BARRIER AND INJECTION CURRENT BEYOND PUNCH-THROUGH IN A SILICON p+ n p+ STRUCTURE

The structure and its conventions

Student: Two p+ regions with an n layer between them are two diodes back to back. One is reverse biased. Why should a hole current flow at all?

Lecturer: Because at high enough bias the two depletion regions meet. The n layer then has no neutral part left, and the collecting contact pulls down the barrier that holds holes back at the injecting contact. We want the height of that barrier, its position, and the current over it.

Student: Then fix the signs first.

Lecturer: Holes enter at x = 0 and leave at x = L. The electrostatic potential is φ(x), with φ(0) = 0 and φ(L) = −V, where V > 0. A hole has energy U = qφ, with q > 0. Donors of uniform density N give the charge density +qN. J is the hole current density, positive towards +x. The permittivity is ε, and k is Boltzmann's constant.

Student: Where exactly is x = 0? Holes spill out of the p+ region into the n layer, and near the contact they outnumber the donors.

Lecturer: So I don't put the plane at the metallurgical junction. I put it where the hole density has fallen to a chosen value p0, well below N. The plane x = L is defined in the same way on the collecting side. The spill-over layers lie outside, L is the distance between the planes, and V is the potential difference between them. I hold L fixed as V changes.

Student: Give me numbers to hold on to.

Lecturer: The temperature is 300 K. The relative permittivity of silicon is 11.7, a compiled value from the Ioffe Institute. The rest are assumed parameters of a model device: N = 10¹⁵ cm⁻³, L = 2000 nm, p0 = 10¹³ cm⁻³ and a hole diffusivity D = 12 cm²/s. Two combinations will keep appearing:

V0 = qNL²/(2ε)
LD = √(εkT/(q²N))

Here V0 is 3.09 V, and the extrinsic Debye length LD is 129 nm.

Student: And what counts as "beyond punch-through"?

Lecturer: Suppose a neutral n strip would sit at a potential φn above the plane x = 0. I assume φn = 0.48 V and hold it fixed. The depletion widths on its two sides are √(2εφn/(qN)) and √(2ε(φn + V)/(qN)). The strip vanishes when they add up to L. Dividing by L turns that condition into

√(φn/V0) + √((φn + V)/V0) = 1,

so V = V0 − 2√(V0φn), which is 0.656 V here. I shall work at V = 1 V, above that threshold and below V0, and take the layer to be free of electrons.

First derivation: integrate the two differential equations

Student: Start with the barrier.

Lecturer: Poisson's equation is d²φ/dx² = −qN/ε = −2V0/L². Two integrations with the two boundary values give

φ(x) = V0 (x/L)(1 − x/L) − V x/L.

The slope is (V0 − V)/L − 2V0x/L². It vanishes at

xm = L(V0 − V)/(2V0).

The curvature is negative, so this is a maximum. Putting xm back gives

φB = φ(xm) = (V0 − V)²/(4V0).

Student: You call it a barrier, but is the maximum inside the layer?

Lecturer: For 0 ≤ V < V0 it is, because xm then lies between 0 and L/2. At V = V0 it reaches the injecting plane and the barrier is gone. At our bias xm = 677 nm and φB = 0.354 V.

Student: Now the current. Can't I just multiply a density at the top by some velocity?

Lecturer: Which velocity? The field is zero at the top, so there is no drift there. Diffusion carries the holes across, and its gradient has to come from the transport equation. Write u = U/(kT). With the Einstein relation between mobility and diffusivity,

J = −qD (dp/dx + p du/dx).

Multiply by exp(u). The right side becomes a single derivative:

J exp(u) = −qD d[p exp(u)]/dx.

In steady state, without generation or recombination, J does not depend on x. Integrate from 0 to L, using p = p0 at both planes, u(0) = 0 and u(L) = −qV/(kT):

J ∫₀ᴸ exp(u) dx = qDp0 [1 − exp(−qV/(kT))].

Student: The integral still contains the whole potential profile.

Lecturer: And that profile is a parabola. Let b = qφB/(kT) and v = qV/(kT). Completing the square gives

u(x) = b − (x − xm)²/(2LD²).

The width is the Debye length because qV0/(kTL²) = 1/(2LD²). The integral over the layer is therefore

∫₀ᴸ exp(u) dx = exp(b) LD √(π/2) [erf(√b) + erf(√(b + v))].

The arguments are so tidy because xm²/(2LD²) = b and (L − xm)²/(2LD²) = b + v.

Student: That isn't the compact formula I was promised.

Lecturer: It becomes that formula when both error functions tend to 1 and exp(−v) tends to 0. The bracket is then 2, and

J = qDp0 exp(−qφB/(kT)) / (√(2π) LD).

Student: Suspicious. At V = 0 your compact formula gives a current with no bias.

Lecturer: It does, because dropping exp(−v) removes the holes that come back from the collector. The longer expression keeps the factor 1 − exp(−v) and vanishes at V = 0. At our bias v = 38.7, b = 13.7, and the ratio of the longer expression to the compact one is 1.0000. The current density is 6.67 × 10⁻⁷ A/cm².

Student: You also dropped the charge of the holes from Poisson's equation. How do you know they don't pile up somewhere?

Lecturer: Set dJ/dx = 0 and use d²u/dx² = −1/LD². The density obeys

d²p/dx² + (du/dx)(dp/dx) = p/LD².

At a maximum inside the layer, dp/dx = 0 and d²p/dx² ≤ 0, so the left side is not positive. The right side is positive. There is no such maximum, and p stays at or below its value p0 at the two planes. With p0/N = 0.0100, the hole charge is at most that fraction of the donor charge anywhere between them.

Student: So the density at the top is p0 exp(−b)?

Lecturer: No, that is the value in equilibrium with the injecting side. Call it pt. Integrate the transport equation from xm to L instead. The Gaussian is split at its centre, so in the compact limit half of the integral remains, and p(xm) = pt/2. If you insert pt as the actual density at the top, you make a factor-of-two error there.

Second derivation: balance the charge, then follow individual holes

Student: I'd trust this more if you got it without solving those equations.

Lecturer: Then forget the profile and use Gauss's law. At the barrier top the field is zero. Every donor to the left of it sends its field lines to the injecting side, and every donor to the right sends them to the collecting side. The field magnitude therefore grows linearly from zero at the top to qNxm/ε at x = 0, and to qN(L − xm)/ε at x = L.

Student: And the voltages are areas under those triangles.

Lecturer: Yes. The left triangle gives the barrier, and the right one gives the whole descent:

φB = qNxm²/(2ε) = V0(xm/L)²
φB + V = qN(L − xm)²/(2ε) = V0(1 − xm/L)²

Subtract the first from the second:

V = V0(1 − 2xm/L).

Hence xm = L(V0 − V)/(2V0), and the first line gives φB = (V0 − V)²/(4V0).

Student: Fine, the barrier agrees. But the current will need the same integral again.

Lecturer: It won't. We watch holes move in time. Let s = x − xm. The energy near the top is U = qφB − q²Ns²/(2ε), so the force on a hole is q²Ns/ε, directed away from the top. The Einstein relation turns it into a drift velocity

γs, with γ = D/LD².

A hole left of the top tends to slide back, and one right of it tends to slide on. Diffusion is superposed on that drift.

Student: So where is a hole after time t if it started at s₀?

Lecturer: The drift is linear and D is constant, so its position has a Gaussian distribution. The mean m and the variance σ² obey

dm/dt = γm
dσ²/dt = 2γσ² + 2D.

Starting from m = s₀ and σ² = 0,

m = s₀ exp(γt)
σ² = LD² [exp(2γt) − 1].

For s₀ < 0, the probability of being on the right at time t is

½ erfc(a|s₀|/(√2 LD)), with a = 1/√(1 − exp(−2γt)).

Student: One hole isn't a current.

Lecturer: So fill the left side. At t = 0 let the holes there be in equilibrium with the injecting contact, and let the right side be empty. The starting density for s₀ < 0 is pt exp(s₀²/(2LD²)), where pt = p0 exp(−b) as before.

Student: That grows without limit as you go left!

Lecturer: In this derivation I continue the parabola without end on both sides, as a premise. The probability of crossing falls faster than the density grows, because a > 1. With z = |s₀|/LD, the number of holes per area found on the right is

Q = pt LD I(a), where I(a) = ½ ∫₀^∞ exp(z²/2) erfc(az/√2) dz.

Student: That looks worse than the first integral.

Lecturer: Differentiate it with respect to a. The error function becomes a Gaussian, and the remaining integral is elementary:

dI/da = −(1/√(2π)) ∫₀^∞ z exp(−(a² − 1)z²/2) dz = −1/[√(2π)(a² − 1)].

Since I vanishes for a → ∞, this also gives I = ln[(a + 1)/(a − 1)]/(2√(2π)). For the current we need the time derivative. From the definition of a,

a² − 1 = 1/[exp(2γt) − 1]
da/dt = −γ exp(−2γt) a³.

The chain rule gives

dI/dt = γ [1 − exp(−2γt)] a³/√(2π) = γa/√(2π).

Student: So there is a time-dependent current?

Lecturer: Yes. The charge collected on the right grows at the rate

q dQ/dt = a qγLDpt/√(2π) = a qDp0 exp(−b)/(√(2π) LD).

At the start a is large, because we began with a sharp edge in the density. As t grows, a tends to 1, and what remains is

J = qDp0 exp(−qφB/(kT)) / (√(2π) LD).

It is the same formula, with the same √(2π).

Student: How long must I wait?

Lecturer: The time unit is 1/γ = 13.9 ps in this model. After two such units a is 1.009.

Student: But the real reservoir ends at a distance xm from the top. Your endless parabola cheats.

Lecturer: It replaces the finite layer by a limit. The first derivation tells us the cost, because its error functions contain the finite distances to the two planes. At V = 1 V the two planes are 5.23 and 10.2 Debye lengths from the top, and the ratio we computed shows no difference in the digits printed.

What the result says about bias

Student: Then push the bias until it breaks.

Lecturer: Take V = 2.5 V. The barrier is 0.0284 V, so b = 1.10. The compact formula gives 0.197 A/cm², and the expression with error functions gives 0.212 A/cm², larger by a factor of 1.07. The injecting plane now cuts off part of the left half of the Gaussian, which makes the integral smaller and the current larger.

Student: And how steeply does the current rise? In a diode I'd expect the full voltage in the exponent.

Lecturer: Here a fraction of it acts on the barrier. Differentiate:

dφB/dV = −(V0 − V)/(2V0) = −xm/L
d(ln J)/dV = (q/(kT)) xm/L.

At V = 1 V that slope corresponds to 176 mV per decade of current. As V rises, xm moves towards the injecting plane and the slope falls. So ln J against V is a curve with decreasing slope, not a straight line.

The current climbs steeply just above punch-through and ever more gently towards V0, where the expression with error functions separates upwards from the compact formula. Both are plotted on a logarithmic scale against V, from punch-through almost to V0, for silicon at T = 300 K with N = 10¹⁵ cm⁻³, L = 2000 nm, p0 = 10¹³ cm⁻³ and D = 12 cm²/s held fixed.

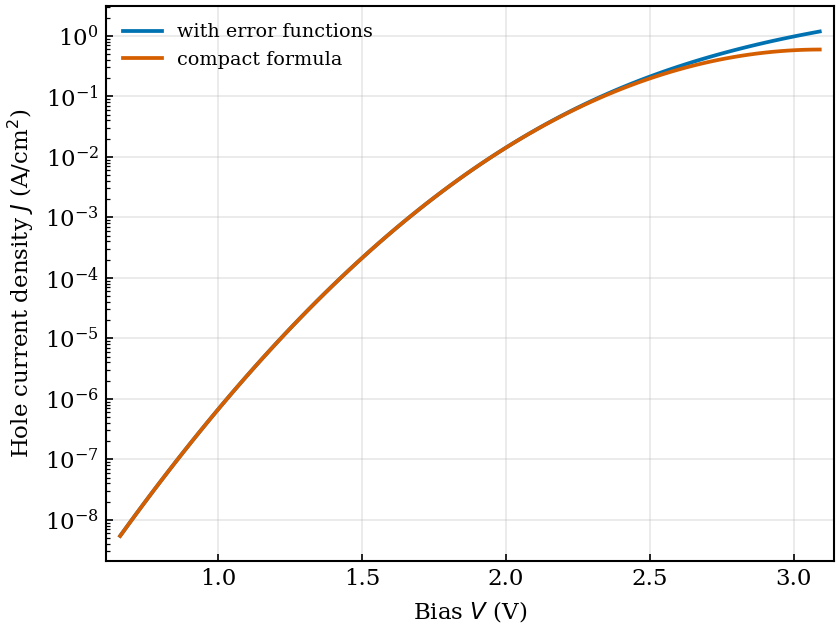

What each route assumes

Student: Let me try to list what both share. One dimension and uniform donors?

Lecturer: Yes, with donors as the sole charge in Poisson's equation, planes at a fixed distance L, and a bias between punch-through and V0. For transport, both use Boltzmann statistics, one temperature, a constant D and the Einstein relation. Neither includes generation or recombination.

Student: And the first route by itself?

Lecturer: For the barrier, it assumes the two boundary potentials and integrates Poisson's equation between them. For the current, it assumes a steady state and the density p0 at both planes. That already gives the expression with error functions. The compact formula needs two further conditions: both planes must be many Debye lengths from the top, so that the error functions tend to 1, and qV must be large compared with kT.

Student: The second route never mentions the density at the collector.

Lecturer: It replaces that density by an initially empty right side. For the barrier, it assumes a point of zero field inside the layer and uses Gauss's law on either side. For the current, it assumes that holes move independently, that the left side starts in equilibrium with the injecting contact, and that the parabola continues without end. The steady current then comes out as the late-time limit.

Student: So the first route starts from a steady current and finds its size, while the second starts from a filled left side and finds that the current becomes steady.

Lecturer: And both give the barrier (V0 − V)²/(4V0) at xm = L(V0 − V)/(2V0), with the current density qDp0 exp(−qφB/(kT))/(√(2π) LD).